Question: How does the sum over Landau levels give the Landau susceptibility, and how does it compare with the spin susceptibility from resonance?

I want to derive the orbital susceptibility of a degenerate electron gas with effective mass m* and spin g factor g, say the conduction electrons of a heavily doped semiconductor. Three things stop me. If the field merely regroups the states into Landau levels, why should the free energy go up? Why may I use the Euler–Maclaurin formula when the Fermi distribution has a sharp edge? And if I take the spin susceptibility from a spin resonance line, is the orbital part just −1/3 of it?

Answer

The orbital term is the difference between a midpoint sum and an integral, and its sign follows from the concavity of the summand. The sum formula applies because the field is sent to zero at a nonzero temperature, where the edge is smooth. The ratio to the spin susceptibility is −1/3 when g·m* equals twice the free-electron mass, and has to be rescaled otherwise. Here is the derivation of each statement.

1. Premises and conventions

(a) The electrons are independent and are not scattered. They have charge −e, with e > 0, and occupy one isotropic parabolic band of energy ħ²k²/(2m*), measured from the band bottom. All susceptibilities below are the contributions of this band.

(b) The spin couples to the field through gμ_B B s_z, where s_z = σ/2 and σ = ±1. The Bohr magneton μ_B = eħ/(2m_e) contains the free-electron mass m_e. Both m* and g are constants, and g is taken positive, since a change of its sign just exchanges the spin labels.

(c) The field B is uniform and points along z, with B ≥ 0. The sample is taken in the bulk limit, so that terms proportional to its surface are dropped.

(d) The gas is in equilibrium at a temperature T > 0 and chemical potential ζ. I write θ = k_BT. The limit B → 0 is taken first and the degenerate limit afterwards.

(e) Units are SI. The field acting on the electrons is set equal to the applied field μ₀H, which presupposes |χ| ≪ 1.

Let Ω(ζ, B) be the grand potential per unit volume and Ω₀(ζ) its value at zero field. The magnetization is M = −∂Ω/∂B, so a linear response M = χB/μ₀ corresponds to a term −χB²/(2μ₀) in Ω. I take this as the definition of the dimensionless volume susceptibility:

χ = −2μ₀ × limit as B → 0 of [Ω(ζ, B) − Ω₀(ζ)]/B².   (1)

2. The levels and their degeneracy

With the vector potential (0, Bx, 0) the Hamiltonian is

Ĥ = [p_x² + (p_y + eBx)² + p_z²]/(2m*) + gμ_B B s_z.

It commutes with p_y, p_z and s_z, so these can be replaced by ħk_y, ħk_z and σ/2. The term containing x then becomes

(ħk_y + eBx)²/(2m*) = ½m*ω_c²(x − x₀)²,

with ω_c = eB/m* and x₀ = −ħk_y/(eB). This is the potential of a harmonic oscillator centred at x₀, and the energies are

E = (j + ½)Δ + ħ²k_z²/(2m*) + σZ,   j = 0, 1, 2, …   (2)

The two field energies in (2) are

Δ = ħω_c = 2μ*B,   Z = gμ_B B/2,

where μ* = eħ/(2m*) is the orbital counterpart of the Bohr magneton.

The energy does not depend on k_y. In a sample of cross-section L_x by L_y, periodic along y, the values of k_y are spaced by 2π/L_y. The centre x₀ has to lie within the width L_x, which confines k_y to an interval of length eBL_x/ħ. The number of states per unit area, for given j, k_z and σ, is therefore

eB/(2πħ) = Δ × m*/(2πħ²).   (3)

At zero field, the number of transverse states per unit area and spin with transverse energy in dε is 2πk dk/(2π)² = m* dε/(2πħ²), where k is the transverse wave number. Comparison with (3) shows that level j holds as many states as lie between jΔ and (j + 1)Δ at zero field. By (2), it sits at the midpoint of that interval.

3. The grand potential as a midpoint sum

A fermion state of energy E contributes −θ·ℓ((ζ − E)/θ) to the grand potential, where ℓ(u) = ln(1 + exp u). Collect the integral over k_z and the constant in (3) into one function that does not contain the field:

F(y) = −θ [m*/(2πħ²)] ∫ (dk_z/2π) ℓ([y − ħ²k_z²/(2m*)]/θ),

with k_z running over the whole real axis. Then (2) and (3) give

Ω(ζ, B) = Σ_σ Δ Σ_j F(ζ − σZ − (j + ½)Δ).   (4)

At zero field the sum over j is replaced by the integral over the transverse energy:

Ω₀(ζ) = 2W(ζ),   W(y) = ∫₀^∞ F(y − ε) dε.

Since W(y) is the integral of F from −∞ to y, we have W′ = F. The zero-field density n and its derivative with respect to ζ, which I call D_T, are

n = −∂Ω₀/∂ζ = −2F(ζ),   D_T = ∂n/∂ζ = −2W″(ζ).   (5)

4. The summand is smooth

The substitution q² = ħ²k_z²/(2m*θ) turns F into

F(y) = −κθ^(3/2) φ(y/θ),   κ = (2m*/ħ²)^(3/2)/(4π²),   (6)

with the dimensionless function

φ(η) = ∫₀^∞ ℓ(η − q²) dq.

Put s = q² and integrate by parts twice. The boundary terms vanish at both ends, and

φ(η) = ∫₀^∞ (2/3)s^(3/2) w(s − η) ds,   w(u) = ℓ″(u) = 1/[4cosh²(u/2)].

The weight w is even, has unit area and has second moment π²/3. It is smooth and falls off exponentially together with all its derivatives. Three properties of φ follow.

First, φ can be differentiated any number of times, and φ″(η) = ∫₀^∞ w(η − q²) dq is positive. By (6), F is concave.

Second, for η → −∞ the function φ and its derivatives vanish as exp η.

Third, for η ≫ 1 the neighbourhood of s = 0 has exponentially small weight, and s^(3/2) can be expanded about s = η. This is the Sommerfeld expansion,

φ(η) = (2/3)η^(3/2) [1 + π²/(8η²) + O(η⁻⁴)].   (7)

It may be differentiated term by term, because away from s = 0 each derivative with respect to η can be moved onto s^(3/2) by partial integration. In particular, the fourth derivative φ⁽⁴⁾ falls off as η^(−5/2).

The fourth derivative is thus integrable at both ends, and

C = ∫ |φ⁽⁴⁾(η)| dη,

taken over the whole real axis, is a finite pure number. Since φ‴ vanishes at −∞, we also have |φ‴| ≤ C for every η.

5. The Euler–Maclaurin formula with its remainder

Let h(ε) be a smooth function that decays exponentially, with its derivatives, as ε → ∞. Consider one cell of width Δ with centre c, and let v be the distance from ε to the nearer edge of the cell, so that 0 ≤ v ≤ Δ/2.

Integrate (v²/2)h″ by parts twice on each half of the cell. The factor v²/2 and its slope vanish at the edges. At the centre its slope jumps from +Δ/2 to −Δ/2, which leaves a term −Δ·h(c). Rearranged, the result is

Δ·h(c) = ∫ h dε − ∫ (v²/2) h″ dε,   (8)

with both integrals over the cell.

The mean of v²/2 over the cell is Δ²/24. Separate this mean by writing

v²/2 = Δ²/24 − K″(v),   K(v) = Δ²v²/48 − v⁴/24.

Both K and K′ vanish at v = 0, and K′ vanishes again at v = Δ/2. Two more partial integrations of K″h″ therefore produce no boundary terms, and (8) becomes

Δ·h(c) = ∫ h dε − (Δ²/24)[h′(c + Δ/2) − h′(c − Δ/2)] + ∫ K h⁽⁴⁾ dε.

Now add the cells with centres c = (j + ½)Δ. The values of h′ at shared edges cancel, and h′ vanishes at infinity, which leaves the edge at ε = 0:

Δ Σ_j h((j + ½)Δ) = ∫₀^∞ h dε + (Δ²/24) h′(0) + R.   (9)

On the interval 0 ≤ v ≤ Δ/2 the kernel K rises monotonically from 0 to Δ⁴/384. The remainder consequently obeys

|R| ≤ (Δ⁴/384) ∫₀^∞ |h⁽⁴⁾| dε.   (10)

6. The terms of order B²

Apply this to h(ε) = F(y − ε), with y = ζ − σZ. The sign of the orbital effect can be read from (8). Because F is concave, h″ is negative, and Δ·h(c) exceeds the integral of h in every cell. Moving the states of a cell to its midpoint raises the grand potential, whatever the value of Δ. This answers your first question.

For the size of the effect, use (9) with h′(0) = −F′(y) = −W″(y):

Δ Σ_j F(y − (j + ½)Δ) = W(y) − (Δ²/24) W″(y) + R.   (11)

By (6) and (10), the remainder satisfies |R| ≤ (Δ⁴/384) κCθ^(−3/2), whatever the value of y.

Next add the two spin directions and expand in Z. Odd powers cancel, so Taylor's theorem gives

W(ζ − Z) + W(ζ + Z) = 2W(ζ) + Z²W″(ζ) + r₁,

W″(ζ − Z) + W″(ζ + Z) = 2W″(ζ) + r₂.

The fourth derivative of W is F‴, whose magnitude is at most κCθ^(−3/2). Hence |r₁| is at most Z⁴/12 times this quantity, and |r₂| is at most Z² times it. Inserting these expansions into (4) and (11), and using 2W″ = −D_T from (5), we obtain

Ω(ζ, B) = Ω₀(ζ) − (Z²/2 − Δ²/24) D_T + r,   (12)

|r| ≤ (Δ⁴/192 + Δ²Z²/24 + Z⁴/12) κCθ^(−3/2).   (13)

At fixed temperature r is of order B⁴ and drops out of the limit (1). The two remaining field terms contain Z²/2 = (gμ_B/2)²B²/2 and Δ²/24 = μ*²B²/6. The susceptibility is then a sum χ = χ_P + χ_L of a spin (Pauli) part and an orbital (Landau) part:

χ_P = μ₀ (gμ_B/2)² D_T,

χ_L = −(1/3) μ₀ μ*² D_T.   (14)

There is no mixed term at this order, because a term proportional to ΔZ does not occur in (12). 

7. Fixed density instead of fixed chemical potential

At fixed n the relevant potential is the free energy per unit volume, Ω + ζn, with ζ determined by n = −∂Ω/∂ζ. The argument leading to (12) applies with F′ in place of F, so at fixed ζ the field changes the density at order B². Since D_T is positive, a shift of ζ of order B² restores the density.

The combination Ω₀(ζ) + ζn is stationary at the zero-field value of ζ, so this shift changes it at order B⁴. The shift also changes the B² term of (12) at order B⁴. The B² term of the free energy at fixed n is therefore the same as that of Ω at fixed ζ. Equations (14) hold in both cases, with D_T evaluated at zero field.

8. The degenerate limit

For θ ≪ ζ, equations (5), (6) and (7) give

n = (4κ/3) ζ^(3/2) [1 + (π²/8)(θ/ζ)² + …],

D_T = 2κ ζ^(1/2) [1 − (π²/24)(θ/ζ)² + …].

Define the Fermi energy by n = (4κ/3)E_F^(3/2). With the value of κ in (6), this is the same as

E_F = ħ²k_F²/(2m*),   k_F = (3π²n)^(1/3).

Solving the density equation for ζ gives ζ = E_F[1 − (π²/12)(θ/E_F)² + …]. The factor ζ^(1/2) in D_T then supplies a second correction −(π²/24)(θ/E_F)², and together they give

D_T = D(E_F) [1 − (π²/12)(θ/E_F)² + …],   (15)

D(E_F) = 2κ√E_F = m*k_F/(π²ħ²) = 3n/(2E_F).

Here D(E_F) is the density of states at the Fermi energy per unit volume, counting both spin directions. For θ/E_F → 0, equation (14) becomes the Landau susceptibility of the degenerate gas:

χ_L = −(1/3) μ₀ [eħ/(2m*)]² D(E_F) = −μ₀e²k_F/(12π²m*).   (16)

In the ratio of the two parts of (14) the factor D_T cancels. With μ*/μ_B = m_e/m* we get

χ_L/χ_P = −(1/3) (m_e/m*)² (2/g)².   (17)

Because of this cancellation, (17) holds at any T > 0 under the premises of section 1. The band as a whole is diamagnetic when the magnitude of the ratio exceeds 1, that is, when m*/m_e < 2/(√3·g).

The bound (13) also gives a range of fields in which the B² terms describe Ω. Let Λ be the larger of Δ and Z. Then |r| is at most (25/192)Λ⁴κCθ^(−3/2), while the larger of the two retained terms in (12) is at least Λ²D_T/24. To leading order in θ/E_F, the ratio of the remainder to that term is at most

(25/16) C (Λ/θ)² (θ/E_F)^(1/2).

A sufficient condition is therefore Λ ≪ k_BT ≪ E_F.

This answers your second question. At T = 0 the function F(y) is proportional to y^(3/2) for y > 0 and vanishes for y < 0. Its fourth derivative is not integrable at y = 0, so (10) gives no bound. At T > 0 the edge is smooth on the scale θ, the bound is finite, and (16) is the value approached when B → 0 is taken before T → 0.

9. What the spin resonance measures

By (2), reversing the spin without changing the orbital state costs the energy 2Z, whichever orbital state is occupied. The spin line thus lies at the angular frequency ω_s given by

ħω_s = gμ_B B,   (18)

and its position determines g.

To find its strength, add a weak field b·cos ωt along x. The spin line is defined by the coupling of this field to the spin, gμ_B b s_x cos ωt, which leaves j, k_y and k_z unchanged. The matrix element of s_x between the two spin states is 1/2, and the resonant exponential in the cosine carries another 1/2. Fermi's golden rule gives the same rate for upward and downward transitions:

Γ = (2π/ħ)(gμ_B b/4)² δ(ħω − ħω_s).

Let f₋ and f₊ be the equilibrium occupations of the lower and upper spin states of one orbital. With the exclusion principle, the net upward rate is Γ[f₋(1 − f₊) − f₊(1 − f₋)] = Γ(f₋ − f₊). Summing over orbitals gives the absorbed power per unit volume,

P = ħωΓ(n₋ − n₊),

where n₋ and n₊ are the densities of the two spin directions. Define the absorptive susceptibility χ_abs by P = ωχ_abs b²/(2μ₀). Then

χ_abs(ω) = [πμ₀/(4ħ)] (gμ_B)² (n₋ − n₊) δ(ω − ω_s).

The susceptibility from resonance is defined as the weighted area of this line. Using (18),

χ_res = (2/π) ∫₀^∞ χ_abs(ω) dω/ω = μ₀gμ_B(n₋ − n₊)/(2B).   (19)

The density of each spin direction follows from the sum formula (9), applied to F′:

n_σ = −F(ζ − σZ) + (Δ²/24) F″(ζ − σZ) + O(B⁴).

In the difference of the two densities the orbital correction first enters at order Δ²Z, so

n₋ − n₊ = −2Z·F′(ζ) + O(B³) = Z·D_T + O(B³).

Inserting this into (19) and comparing with (14) gives

χ_res = μ₀(gμ_B/2)² D_T + O(B²) = χ_P + O(B²).

At low field the area of the spin line therefore gives χ_P, with no part of χ_L in it, whereas the static magnetization gives the sum χ_P + χ_L. The orbital part is the difference χ − χ_res.

Finally, ω_c/ω_s = 2m_e/(g·m*), so (17) can be written as

χ_L = −(1/3)(ω_c/ω_s)² χ_res   (20)

in the low-field limit. This answers your third question: the orbital part is −1/3 of the resonance value when the cyclotron and spin frequencies coincide, which is the condition g·m* = 2m_e.

10. Numerical illustration

Take a model n-type semiconductor with a single isotropic conduction valley, an assumed effective mass m* = 0.2 m_e and an assumed g factor g = 1.8. The results below belong to this model. Let the electron density be n = 1.0 × 10¹⁹ cm⁻³ and the temperature 10 K, and let the resonance be recorded at B = 0.1 T.

The zero-field quantities of section 8 are

k_F = 0.667 nm⁻¹,
E_F = 84.6 meV,
D(E_F) = 1.77 × 10²⁰ eV⁻¹ cm⁻³.

The thermal energy is k_BT = 0.862 meV, and the field energies are Δ = 0.0579 meV and Z = 0.00521 meV. Hence Λ = Δ, with Λ/(k_BT) = 0.067 and k_BT/E_F = 0.010. Both ratios are below one tenth. The thermal correction in (15) is a fraction 8.5 × 10⁻⁵ of D(E_F), and I use the degenerate limit from here on.

By (18) the spin line lies at ω_s/(2π) = 2.52 GHz, while the cyclotron frequency is ω_c/(2π) = 14.0 GHz. The spin imbalance is (n₋ − n₊)/n = 9.23 × 10⁻⁵, and (19) gives the weighted area of the line as

χ_res = χ_P = 9.69 × 10⁻⁸.

The orbital susceptibility (16) is

χ_L = −9.96 × 10⁻⁷.

Their ratio is χ_L/χ_P = −10.3, in agreement with (17) and (20). Taking −1/3 of the resonance value would give −3.23 × 10⁻⁸, too small in magnitude by the factor (ω_c/ω_s)² = 30.9.

The assumed mass lies below the threshold 2m_e/(√3·g) = 0.642 m_e, so the conduction electrons of the model are diamagnetic as a whole. Their spin resonance gives the positive susceptibility 9.69 × 10⁻⁸, while their static susceptibility, which satisfies the premise |χ| ≪ 1, is

χ = χ_P + χ_L = −9.00 × 10⁻⁷.

The spin part grows in proportion to m* while the magnitude of the orbital part falls as 1/m*, so their sum turns from diamagnetic to paramagnetic at m* = 0.642 m_e. The curves show the degenerate limit as the effective mass is varied, with n = 1.0 × 10¹⁹ cm⁻³ and g = 1.8 held fixed. The estimate −χ_res/3 meets χ_L only at m* = 2m_e/g = 1.11 m_e and is too small in magnitude for every lighter mass, including the model's 0.2 m_e.

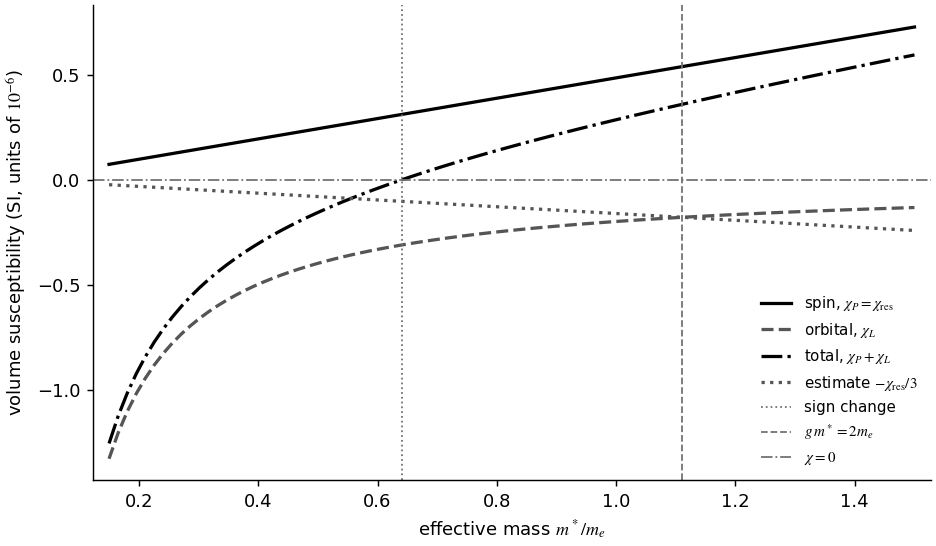

